# The d levels of a trigonal bipyramid: solution key

**Problem.** A d electron is surrounded by five equal point charges at the corners of a trigonal bipyramid with equal bond lengths. Find its levels (a) from the multipole expansion of the field and (b) by adding rotated single-ligand matrices. (c) Express the levels in units of $Dq$ and apply them to a model of a Mn³⁺ pigment centre. (d) State what each route assumes.

## Premises and conventions

1. **Geometry.** The metal nucleus is at the origin. Five fixed charges $-Qe$, with $Q>0$ and $e$ the elementary charge, lie at the same distance $R$. Two are axial, at polar angles $\theta=0$ and $\pi$. Three are equatorial, at $\theta=\pi/2$ and azimuths $\varphi_j=2\pi j/3$ with $j=0,1,2$.
2. **Orbital space.** The five orbitals $f(r)Y_{2m}(\theta,\varphi)$ share one real, normalised radial function and are degenerate without the ligands. The field is treated by first-order degenerate perturbation theory, that is, it is diagonalised within these five orbitals. Spin–orbit coupling is left out.
3. **No penetration.** The function $f(r)$ vanishes for $r\ge R$.

The potential energy of the electron, in SI units, is

$$V(\mathbf r)=\frac{Qe^2}{4\pi\varepsilon_0}\sum_{i=1}^{5}\frac{1}{|\mathbf r-\mathbf R_i|}.$$

Define the positive radial parameters

$$a_k=\frac{Qe^2}{4\pi\varepsilon_0}\,\frac{\langle r^k\rangle}{R^{k+1}},\qquad \langle r^k\rangle=\int_0^R f^2\,r^{k+2}\,dr. \tag{1}$$

The eigenvalues of $V$ in the d shell are called $W$. The same levels measured from their mean are called $E$.

With $u=\cos\theta$, the angular densities $\rho_m=4\pi|Y_{2m}|^2$ are

$$\rho_0=\tfrac54(3u^2-1)^2,\qquad \rho_{\pm1}=\tfrac{15}{2}u^2(1-u^2),\qquad \rho_{\pm2}=\tfrac{15}{8}(1-u^2)^2, \tag{2}$$

and each satisfies $\tfrac12\int_{-1}^{1}\rho_m\,du=1$. Apart from the common factor $\sqrt{15/4\pi}\,f(r)/r^2$, the orthonormal real orbitals are

$$d_{z^2}=\frac{2z^2-x^2-y^2}{2\sqrt3},\quad d_{xz}=xz,\quad d_{yz}=yz,\quad d_{x^2-y^2}=\frac{x^2-y^2}{2},\quad d_{xy}=xy. \tag{3}$$

The first has $m=0$, the next two are combinations of $m=\pm1$, and the last two are combinations of $m=\pm2$.

## (a) First derivation: multipole expansion of the whole field

**Step 1. Expand the potential.** For $r<R$, with $\gamma_i$ the angle between $\mathbf r$ and $\mathbf R_i$,

$$\frac{1}{|\mathbf r-\mathbf R_i|}=\sum_{k=0}^{\infty}\frac{r^k}{R^{k+1}}P_k(\cos\gamma_i).$$

Put $C^{(k)}_q=\sqrt{4\pi/(2k+1)}\;Y_{kq}$, so that $C^{(k)}_0=P_k(u)$. The addition theorem of spherical harmonics reads

$$P_k(\cos\gamma_i)=\sum_{q=-k}^{k}C^{(k)}_q(\theta_i,\varphi_i)^*\,C^{(k)}_q(\theta,\varphi).$$

Averaging over the radial function leaves the angular operator

$$\bar V=\sum_{k,q}B(k,q)\,C^{(k)}_q(\theta,\varphi),\qquad B(k,q)=a_k\sum_{i=1}^{5}C^{(k)}_q(\theta_i,\varphi_i)^*. \tag{4}$$

**Step 2. Select the terms that act.** A product $Y_{2m}^*Y_{2m'}$ is even under inversion, and by the triangle rule it contains no rank above 4. The ranks with matrix elements in the d shell are therefore $k=0,2,4$.

Now take $q\ne0$. The axial ligands contribute nothing, because $C^{(k)}_q$ contains the factor $\sin^{|q|}\theta$. The equatorial ligands contribute in proportion to

$$\sum_{j=0}^{2}e^{-2\pi i qj/3},$$

which is 3 when $q$ is a multiple of 3 and zero otherwise. Among the ranks 0, 2 and 4 this leaves $k=4$, $q=\pm3$. However, $C^{(4)}_{\pm3}$ is proportional to $\sin^3\theta\cos\theta\,e^{\pm3i\varphi}$, which vanishes at $\theta=\pi/2$. Hence $B(4,\pm3)=0$, and **no term with $q\ne0$ acts within the d shell.** The coefficients $B(3,\pm3)$ are not zero, but their rank is odd.

**Step 3. Evaluate the ligand sums.** The Legendre polynomials needed are

$$P_2=\tfrac12(3u^2-1),\qquad P_4=\tfrac18(35u^4-30u^2+3).$$

Both equal 1 at $u=\pm1$, while $P_2(0)=-\tfrac12$ and $P_4(0)=\tfrac38$. Thus $B(0,0)=5a_0$, and

$$B(2,0)=\left(2-\tfrac32\right)a_2=\frac{a_2}{2},\qquad B(4,0)=\left(2+\tfrac98\right)a_4=\frac{25a_4}{8}. \tag{5}$$

**Step 4. Evaluate the angular integrals.** The acting part of $\bar V$ does not depend on $\varphi$, so it is diagonal in $m$. Write $\langle g\rangle_m=\tfrac12\int_{-1}^{1}\rho_m\,g\,du$. For even $n$ one has $\tfrac12\int_{-1}^1u^n\,du=1/(n+1)$. For $m=0$, equation (2) then gives

$$\langle u^2\rangle_0=\tfrac54\left(\tfrac97-\tfrac65+\tfrac13\right)=\tfrac{11}{21},\qquad \langle u^4\rangle_0=\tfrac54\left(1-\tfrac67+\tfrac15\right)=\tfrac37.$$

The other moments follow in the same way, and inserting them into $P_2$ and $P_4$ gives the last two columns.

| $m$ | $\langle u^2\rangle_m$ | $\langle u^4\rangle_m$ | $\langle P_2\rangle_m$ | $\langle P_4\rangle_m$ |
|---|---|---|---|---|
| $0$ | $11/21$ | $3/7$ | $2/7$ | $2/7$ |
| $\pm1$ | $3/7$ | $5/21$ | $1/7$ | $-4/21$ |
| $\pm2$ | $1/7$ | $1/21$ | $-2/7$ | $1/21$ |

Each of the last two columns sums to zero over the five values of $m$. The mean level is therefore $5a_0$, and

$$E_m=B(2,0)\,\langle P_2\rangle_m+B(4,0)\,\langle P_4\rangle_m. \tag{6}$$

**Step 5. Assemble the levels.** The states $m$ and $-m$ are degenerate, so the real orbitals (3) are eigenfunctions too. Inserting (5) into (6) gives

$$\boxed{\begin{aligned}E(z^2)&=\frac{a_2}{7}+\frac{25a_4}{28},\\ E(xy,\,x^2-y^2)&=-\frac{a_2}{7}+\frac{25a_4}{168},\\ E(xz,\,yz)&=\frac{a_2}{14}-\frac{25a_4}{42}.\end{aligned}} \tag{7}$$

## (b) Second derivation: one ligand, rotated and summed

**Step 1. Solve the single-ligand problem by direct integration.** Place one charge on the positive $z$ axis. Its potential does not depend on $\varphi$, so its matrix is diagonal in $m$. Call the eigenvalues $v_\sigma$, $v_\pi$ and $v_\delta$ for $|m|=0,1,2$. With $t=r/R<1$, each is the radial average of

$$\frac{Qe^2}{4\pi\varepsilon_0R}\,J_m(t),\qquad J_m(t)=\frac12\int_{-1}^{1}\frac{\rho_m(u)\,du}{\sqrt{1-2tu+t^2}}.$$

By (2), the integrals required are

$$I_n=\frac12\int_{-1}^{1}\frac{u^n\,du}{\sqrt{1-2tu+t^2}},\qquad n=0,2,4.$$

Substitute $\sqrt{1-2tu+t^2}=1+tw$. Then $u=\tfrac12t(1-w^2)-w$ and $du=-(1+tw)\,dw$, and the limits $u=\mp1$ become $w=\pm1$. The square root cancels, leaving a polynomial:

$$I_n=\frac12\int_{-1}^{1}\left[\tfrac12t(1-w^2)-w\right]^n dw.$$

Odd powers of $w$ integrate to zero. The means of $(1-w^2)^2$, $w^2(1-w^2)^2$ and $(1-w^2)^4$ over the interval are $8/15$, $8/105$ and $128/315$. The binomial theorem gives

$$I_0=1,\qquad I_2=\frac13+\frac{2t^2}{15},\qquad I_4=\frac15+\frac{4t^2}{35}+\frac{8t^4}{315}.$$

Combining these according to (2),

$$\begin{aligned}J_0&=\tfrac54(9I_4-6I_2+I_0)=1+\tfrac27t^2+\tfrac27t^4,\\ J_1&=\tfrac{15}{2}(I_2-I_4)=1+\tfrac17t^2-\tfrac4{21}t^4,\\ J_2&=\tfrac{15}{8}(I_0-2I_2+I_4)=1-\tfrac27t^2+\tfrac1{21}t^4.\end{aligned}$$

By (1), the radial average with its prefactor turns each $t^k$ into $a_k$:

$$v_\sigma=a_0+\tfrac27a_2+\tfrac27a_4,\quad v_\pi=a_0+\tfrac17a_2-\tfrac4{21}a_4,\quad v_\delta=a_0-\tfrac27a_2+\tfrac1{21}a_4. \tag{8}$$

The densities (2) are even in $u$, so a ligand on the negative $z$ axis has the same matrix.

**Step 2. Rotate to an equatorial ligand.** For a ligand at azimuth $\varphi$, choose right-handed local axes with $Z$ pointing at the ligand and $Y$ along $z$:

$$x=Z\cos\varphi-X\sin\varphi,\qquad y=Z\sin\varphi+X\cos\varphi,\qquad z=Y.$$

Define local orbitals by (3) in the variables $X,Y,Z$. In that basis the ligand's matrix is diagonal, with $v_\sigma$ for $d_{Z^2}$, $v_\pi$ for $d_{XZ}$ and $d_{YZ}$, and $v_\delta$ for $d_{X^2-Y^2}$ and $d_{XY}$. Substituting the coordinates into (3) gives

$$\begin{aligned}d_{z^2}&=-\tfrac12d_{Z^2}-\tfrac{\sqrt3}{2}d_{X^2-Y^2},\\ d_{xz}&=\cos\varphi\;d_{YZ}-\sin\varphi\;d_{XY},\\ d_{yz}&=\sin\varphi\;d_{YZ}+\cos\varphi\;d_{XY},\\ d_{x^2-y^2}&=\cos2\varphi\;\chi-\sin2\varphi\;d_{XZ},\\ d_{xy}&=\sin2\varphi\;\chi+\cos2\varphi\;d_{XZ},\end{aligned}$$

where

$$\chi=\tfrac12(Z^2-X^2)=\tfrac{\sqrt3}{2}d_{Z^2}-\tfrac12d_{X^2-Y^2}.$$

The expectation value in $\chi$ is $v_\chi=\tfrac34v_\sigma+\tfrac14v_\delta$. The elements of this ligand's real symmetric matrix in the basis (3) are as follows; those not listed are zero.

| Orbitals | Matrix element |
|---|---|
| $z^2$ with itself | $\tfrac14v_\sigma+\tfrac34v_\delta$ |
| $xz$ with itself | $v_\pi\cos^2\varphi+v_\delta\sin^2\varphi$ |
| $yz$ with itself | $v_\pi\sin^2\varphi+v_\delta\cos^2\varphi$ |
| $x^2-y^2$ with itself | $v_\chi\cos^22\varphi+v_\pi\sin^22\varphi$ |
| $xy$ with itself | $v_\chi\sin^22\varphi+v_\pi\cos^22\varphi$ |
| $z^2$ with $x^2-y^2$ | $\tfrac{\sqrt3}{4}(v_\delta-v_\sigma)\cos2\varphi$ |
| $z^2$ with $xy$ | $\tfrac{\sqrt3}{4}(v_\delta-v_\sigma)\sin2\varphi$ |
| $xz$ with $yz$ | $\tfrac12(v_\pi-v_\delta)\sin2\varphi$ |
| $x^2-y^2$ with $xy$ | $\tfrac12(v_\chi-v_\pi)\sin4\varphi$ |

**Step 3. Add the five ligands.** Over $\varphi=0,\,2\pi/3,\,4\pi/3$, the sines and cosines of $2\varphi$ and $4\varphi$ each sum to zero. Every off-diagonal element therefore cancels, and each squared sine or cosine in the table sums to $3/2$. The two axial ligands add $2v_\sigma$, $2v_\pi$ or $2v_\delta$ on the diagonal. The eigenvalues are

$$\begin{aligned}W(z^2)&=\tfrac{11}{4}v_\sigma+\tfrac94v_\delta,\\ W(xy,\,x^2-y^2)&=\tfrac98v_\sigma+\tfrac32v_\pi+\tfrac{19}{8}v_\delta,\\ W(xz,\,yz)&=\tfrac72v_\pi+\tfrac32v_\delta.\end{aligned} \tag{9}$$

**Step 4. Insert the single-ligand energies.** The mean of the five eigenvalues (9) is $v_\sigma+2v_\pi+2v_\delta$, which equals $5a_0$ by (8). The coefficients in each line of (9) add up to 5, so subtracting the mean removes $a_0$:

$$\begin{aligned}E(z^2)&=\left(\tfrac{11}{14}-\tfrac{9}{14}\right)a_2+\left(\tfrac{11}{14}+\tfrac{3}{28}\right)a_4=\frac{a_2}{7}+\frac{25a_4}{28},\\ E(xy,\,x^2-y^2)&=\left(\tfrac{9}{28}+\tfrac{3}{14}-\tfrac{19}{28}\right)a_2+\left(\tfrac{9}{28}-\tfrac27+\tfrac{19}{168}\right)a_4=-\frac{a_2}{7}+\frac{25a_4}{168},\\ E(xz,\,yz)&=\left(\tfrac12-\tfrac37\right)a_2+\left(-\tfrac23+\tfrac1{14}\right)a_4=\frac{a_2}{14}-\frac{25a_4}{42}.\end{aligned}$$

These are the levels (7).

## (c) Order of the levels and values in Dq

**The unit.** Define $10Dq$ as the splitting $W(z^2)-W(xz)$ in an octahedron with the same $Q$, $R$ and $f$. The octahedron has two axial ligands and four equatorial ones at $\varphi=0,\,\pi/2,\,\pi,\,3\pi/2$. The off-diagonal elements of route (b) cancel again, and $W(z^2)=3v_\sigma+3v_\delta$, $W(xz)=4v_\pi+2v_\delta$. Hence

$$10Dq=3v_\sigma-4v_\pi+v_\delta=\tfrac53a_4,\qquad Dq=\frac{a_4}{6}.$$

**The order.** From (7),

$$\begin{aligned}E(z^2)-E(xy)&=\frac{2a_2}{7}+\frac{125a_4}{168},\\ E(z^2)-E(xz)&=\frac{a_2}{14}+\frac{125a_4}{84},\\ E(xy)-E(xz)&=-\frac{3a_2}{14}+\frac{125a_4}{168}.\end{aligned}$$

Since $a_2$ and $a_4$ are positive, $d_{z^2}$ is the highest level. The pair $xz,yz$ is the lowest when $a_2/a_4$ is below $125/36$, or 3.47. Above that ratio the two pairs change places.

The plot below shows the levels (7) in units of $Dq=a_4/6$ against $a_2/a_4$, the only parameter left in these units, starting from the lower bound of 1 set by premise 3. The $d_{z^2}$ level stays far above the others and rises with the ratio. The pair $xy,\,x^2-y^2$ falls while the pair $xz,\,yz$ rises, and the two cross below the mean level at $a_2/a_4$ = 3.47.

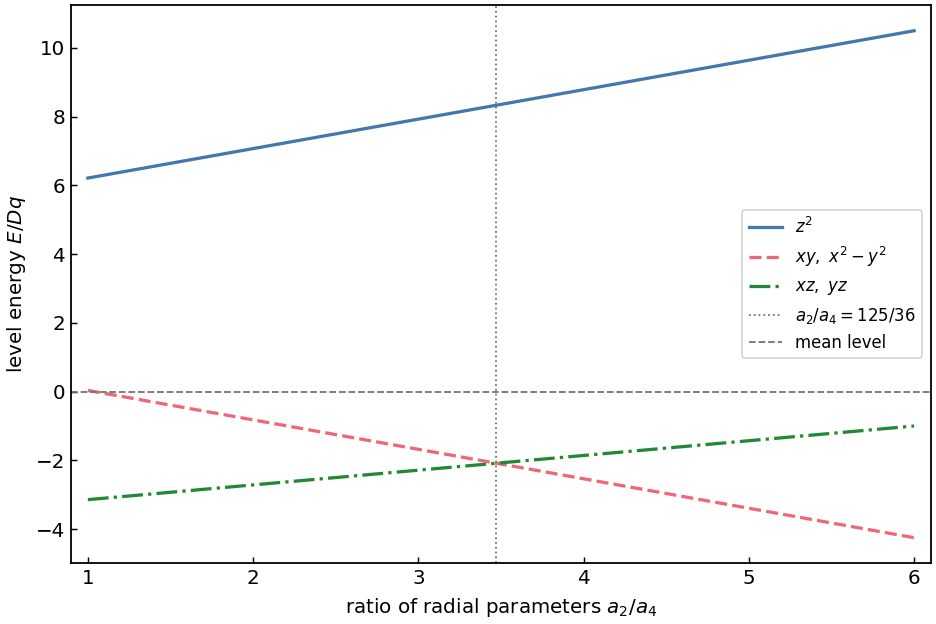

**A model centre.** Take a $d^4$ ion, standing for Mn³⁺, in the five-charge cage as a model of an oxide pigment centre. Assume $a_2/a_4$ = 2 and $Dq$ = 0.25 eV. The column in $Dq$ depends on the assumed ratio, and the column in eV on both assumed parameters. All the values belong to the model.

| Orbitals | Degeneracy | $E/Dq$ | $E$ in eV |
|---|---|---|---|
| $z^2$ | 1 | 7.07 | 1.77 |
| $xy,\ x^2-y^2$ | 2 | -0.82 | -0.21 |
| $xz,\ yz$ | 2 | -2.71 | -0.68 |

Assume further that the four electrons have parallel spins. For spin projection 2 there are five determinants, each labelled by its empty orbital. They form the single term $^5D$ and so share one electron repulsion energy. Because the five orbital energies $E$ sum to zero, the crystal-field energy of each determinant is $-E$ of its empty orbital.

The lowest quintet thus has $d_{z^2}$ empty and lies 7.07 $Dq$ below the mean of the term. Promotion of an electron to $d_{z^2}$ from $xy$ or $x^2-y^2$ costs 7.89 $Dq$, or 1.97 eV. Promotion from $xz$ or $yz$ costs 9.79 $Dq$, or 2.45 eV.

## (d) What each route assumes

**Both routes** rest on premises 1 to 3 when $a_2$ and $a_4$ have the meaning (1). Neither needs a particular ratio $a_2/a_4$. Premise 3 implies $\langle r^4\rangle<R^2\langle r^2\rangle$, so that $a_2/a_4>1$.

**Route (a)** sums over the ligands first and integrates afterwards.

- Premise 3 allows the expansion in $r^k/R^{k+1}$ to be used wherever the electron is found.
- Premise 2 ends the series at $k=4$ and removes the odd ranks. Dropping those terms is therefore no further approximation.
- The ligand directions remove the terms with $q\ne0$. Equality of the axial and equatorial bonds is not used until the ligand sums of Step 3.

Consequently (6) still holds for two different bond lengths, provided $f$ vanishes beyond the shorter one. With (1) evaluated at each length, the coefficients become

$$B(2,0)=2a_2^{\rm ax}-\tfrac32a_2^{\rm eq},\qquad B(4,0)=2a_4^{\rm ax}+\tfrac98a_4^{\rm eq}.$$

**Route (b)** integrates for one ligand first and sums afterwards. It uses neither the Legendre expansion nor the addition theorem.

- The five orbitals share one radial function, so that a rotation mixes them among themselves.
- The contributions of the ligands add.
- Every ligand has the same diagonal matrix, with entries $v_\sigma,v_\pi,v_\pi,v_\delta,v_\delta$, in its own axes.
- Coulomb's law and premise 3 enter in Step 1, where they fix the values (8). Steps 2 and 3 do not use these values.

Equation (9) therefore holds for any one-electron ligand operator that meets the first three conditions. Moreover, (8) can be inverted for any three energies:

$$a_0=\tfrac15(v_\sigma+2v_\pi+2v_\delta),\qquad a_2=v_\sigma+v_\pi-2v_\delta,\qquad a_4=\tfrac35(3v_\sigma-4v_\pi+v_\delta).$$

With $a_2$ and $a_4$ defined by these combinations, the levels (7) hold for every such operator. The identification of the parameters with radial moments, their positive signs and the bound $a_2/a_4>1$ were derived from the point-charge premises.